Lucas formula for a thin metal film with unlike upper and lower surfaces

A metal film whose two faces scatter electrons differently needs two specularity parameters. The derivation below starts from the Boltzmann equation, follows electrons between the faces, and gives the film conductivity as one integral over direction.

1. Premises and conventions

The film fills 0 < z < d and is unbounded in x and y. A weak uniform electric field F points along +x. The electron charge is −e, with e > 0. The premises are:

• The electrons are free and degenerate, with mass m. Those that carry current move at the Fermi speed v_F.
• Scattering inside the film is described by one relaxation time τ. The bulk mean free path is λ = v_F τ.
• The upper face, z = d, reflects a fraction p of the arriving electrons specularly. The lower face, z = 0, does so with fraction q. Both fractions lie between 0 and 1 and do not depend on angle.
• The remaining electrons are returned diffusely: at unchanged energy, with a distribution function that is the same for all outgoing directions.
• No electrons pass through the faces, and any liner beneath the film carries no current.

Specular reflection reverses v_z and keeps v_x and v_y. The film conductivity σ is the current density averaged over the thickness, divided by F. The bulk conductivity is σ0, and the reduced thickness is k = d/λ.

2. Boltzmann equation between the faces

Write the distribution function as f = f0(ε) + g, where f0 is the equilibrium function of the energy ε and g is proportional to F. The field changes v_x at the rate −eF/m. Since ∂f0/∂v_x = m v_x f0′(ε), the steady Boltzmann equation to first order in F is

v_z ∂g/∂z + g/τ = eFτ v_x f0′(ε)/τ.

Far from any surface g does not depend on z, which gives the bulk solution

g0 = eFτ v_x f0′(ε).

Let μ = |v_z|/v_F, so 0 < μ ≤ 1. The equation is linear and of first order in z. Its general solution is g0 plus an exponential with decay length v_F τ μ = λμ. For upward (+) and downward (−) electrons, write it as

g₊ = g0 [1 − a exp(−z/(λμ))],
g₋ = g0 [1 − b exp(−(d − z)/(λμ))].

The coefficients a and b measure how much of the bulk response is missing as electrons leave the lower and the upper face. Directions with v_x = 0 contribute nothing to the current along x.

3. Conditions at the faces

Consider the upper face. The function for outgoing electrons is p times that of the mirror-image incoming electrons, plus (1 − p) times a function f_d(ε) that is independent of direction. Because no electrons cross the face, the incoming and outgoing fluxes at each energy are equal. For p < 1 this makes f_d the average of the incoming f, weighted by |v_z|.

The incoming deviation g is proportional to v_x, hence to cos φ, where φ is the azimuth about the z axis. Its average over φ is zero, so f_d = f0. Diffusely returned electrons therefore carry no deviation from equilibrium. The same argument holds at the lower face, and the two conditions are

g₋(d) = p g₊(d),
g₊(0) = q g₋(0).

Both sides of each condition contain the same g0, because reflection leaves v_x unchanged. Define the attenuation over one crossing,

E = exp(−d/(λμ)) = exp(−k/μ).

Dividing by g0 gives

1 − b = p (1 − aE),
1 − a = q (1 − bE).

Substituting b = 1 − p + paE into the second condition gives a(1 − pqE²) = 1 − q + q(1 − p)E. The other coefficient follows by exchanging p and q:

a = [1 − q + q(1 − p)E] / (1 − pqE²),
b = [1 − p + p(1 − q)E] / (1 − pqE²).

The denominator is positive because pq ≤ 1 and E < 1. It sums the repeated round trips: each one multiplies the amplitude by pqE². Adding the coefficients gives

a + b = [2 − p − q + (p + q − 2pq)E] / (1 − pqE²).

4. Average over thickness

The current needs the mean of each exponential across the film. For upward electrons,

(1/d) ∫₀^d exp(−z/(λμ)) dz = (λμ/d)(1 − E) = (μ/k)(1 − E).

The substitution z → d − z gives the same mean for downward electrons. The thickness-averaged response, relative to bulk, is therefore 1 − a(μ/k)(1 − E) for upward electrons and 1 − b(μ/k)(1 − E) for downward electrons.

5. Average over direction

The current density is

j_x = −2e (m/h)³ ∫ v_x g d³v,

where h is the Planck constant and the factor 2 counts spin. Since g0 contains one factor v_x, each direction is weighted by v_x², which is proportional to (1 − μ²) cos² φ. The energy integral and the φ integral are common to film and bulk, so they cancel in σ/σ0.

With cos θ = v_z/v_F, the remaining bulk integral is

∫₋₁¹ (1 − cos² θ) d(cos θ) = 4/3.

The normalised weight is thus (3/4)(1 − μ²) dμ for each of the two hemispheres. Adding the upward and downward contributions gives

σ/σ0 = 1 − (3/(4k)) ∫₀¹ (μ − μ³)(1 − E)(a + b) dμ.

Now set t = 1/μ. Then dμ = −dt/t², the limits become 1 and ∞ after the sign is absorbed, and (μ − μ³) dμ becomes (t⁻³ − t⁻⁵) dt. The attenuation becomes E = exp(−kt). The result is the Lucas formula:

σ/σ0 = 1 − (3/(4k)) ∫₁^∞ (t⁻³ − t⁻⁵) (1 − E) [2 − p − q + (p + q − 2pq)E] / (1 − pqE²) dt.

The expression is symmetric in p and q, so turning the film over leaves its conductivity unchanged.

6. Three consequences

Equal faces. For p = q = s with s < 1, the bracket is 2(1 − s)(1 + sE) and the denominator is (1 − sE)(1 + sE). The formula reduces to the Fuchs–Sondheimer form

σ/σ0 = 1 − (3(1 − s)/(2k)) ∫₁^∞ (t⁻³ − t⁻⁵) (1 − E)/(1 − sE) dt.

Why a mean specularity is not enough. Let s = (p + q)/2, again with s < 1. Subtracting the equal-face value of a + b from the value for unlike faces gives

(a + b) − 2(1 − s)/(1 − sE) = (p − q)² E(1 − E) / [2(1 − pqE²)(1 − sE)].

For p ≠ q the right side is positive at every finite t. Two unlike faces therefore give a lower conductivity than two equal faces with the same mean specularity. In the thick-film limit k → ∞, E tends to zero throughout the integral. Since ∫₁^∞ (t⁻³ − t⁻⁵) dt = 1/4,

k(1 − σ/σ0) → 3(2 − p − q)/16.

The leading thick-film correction thus depends on the sum p + q alone.

One fully diffuse face. Write S(k; p, q) for σ/σ0. When q = 0, the factors under the integral satisfy

(1 − E)(2 − p + pE) = 2(1 − p)(1 − E) + p(1 − E²).

The first term belongs to a film of reduced thickness k with two diffuse faces. In the second, E² = exp(−2kt) is the attenuation across a film twice as thick. Including the prefactors gives

S(k; p, 0) = (1 − p) S(k; 0, 0) + p S(2k; 0, 0).

A film with one diffuse face is therefore a weighted mean of two films with diffuse faces: one of thickness d and weight 1 − p, the other of thickness 2d and weight p. The specular part of the upper face acts as a mirror that doubles the film.

7. Numerical illustration: a film on a liner

Take a model metal film with the geometry of copper on a tantalum liner. Its thickness is 30 nm, the free upper face has p = 0.6, and the liner face has q = 0. The bulk mean free path is an assumed 40 nm, so the results belong to this model.

The reduced thickness is k = 0.750. The mirror relation needs two values for films with diffuse faces:

S(k; 0, 0) = 0.6179
S(2k; 0, 0) = 0.7682

Weighting them by 1 − p = 0.40 and p = 0.6 gives

σ/σ0 = 0.7081.

Direct integration of the Lucas formula gives 0.7081. Since resistivity is the inverse of conductivity, the film resistivity is

ρ/ρ0 = 1/(σ/σ0) = 1.412,

where ρ0 = 1/σ0. If the upper face were also fully diffuse, the ratio would be 1.618. Replacing both specularities by their mean, 0.30, would give 1.401, which is below the value for the actual pair of faces.

How does the conductivity of the film on the liner depend on its thickness and on the specularity of its upper face? The plot shows σ/σ0 against d for p = 0, 0.6 and 1, with q = 0 and λ = 40 nm held fixed; the vertical line marks the film of 30 nm. The curve for p = 1 reaches each value at half the thickness needed for p = 0, as the mirror relation requires, and the curve for p = 0.6 lies between them.

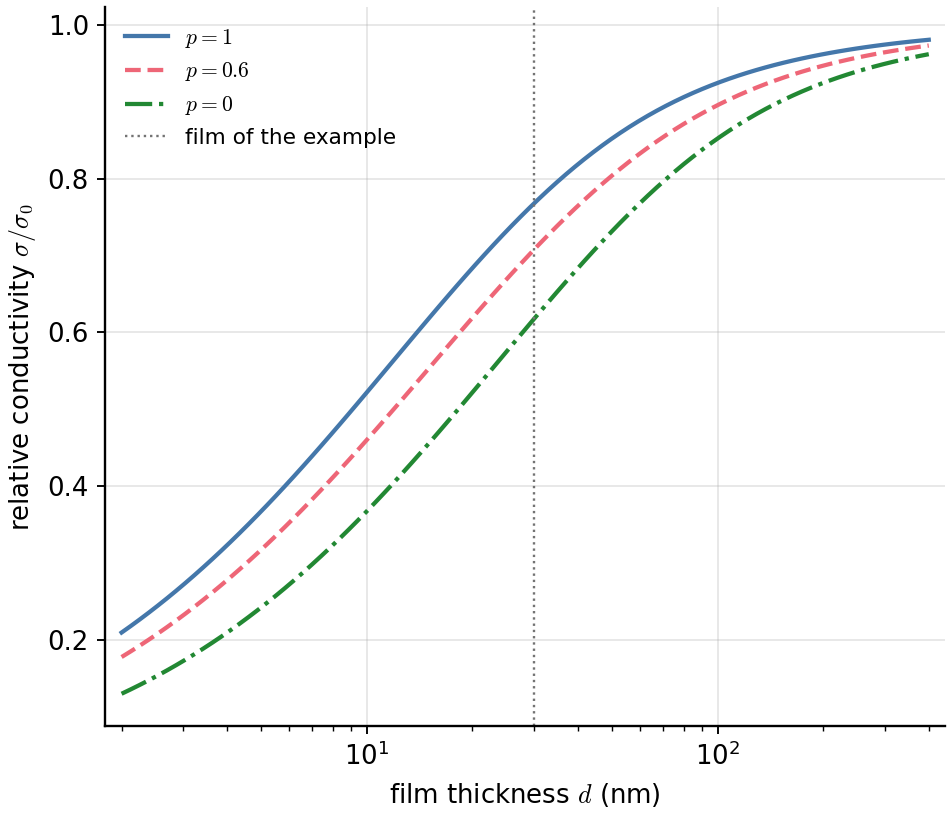

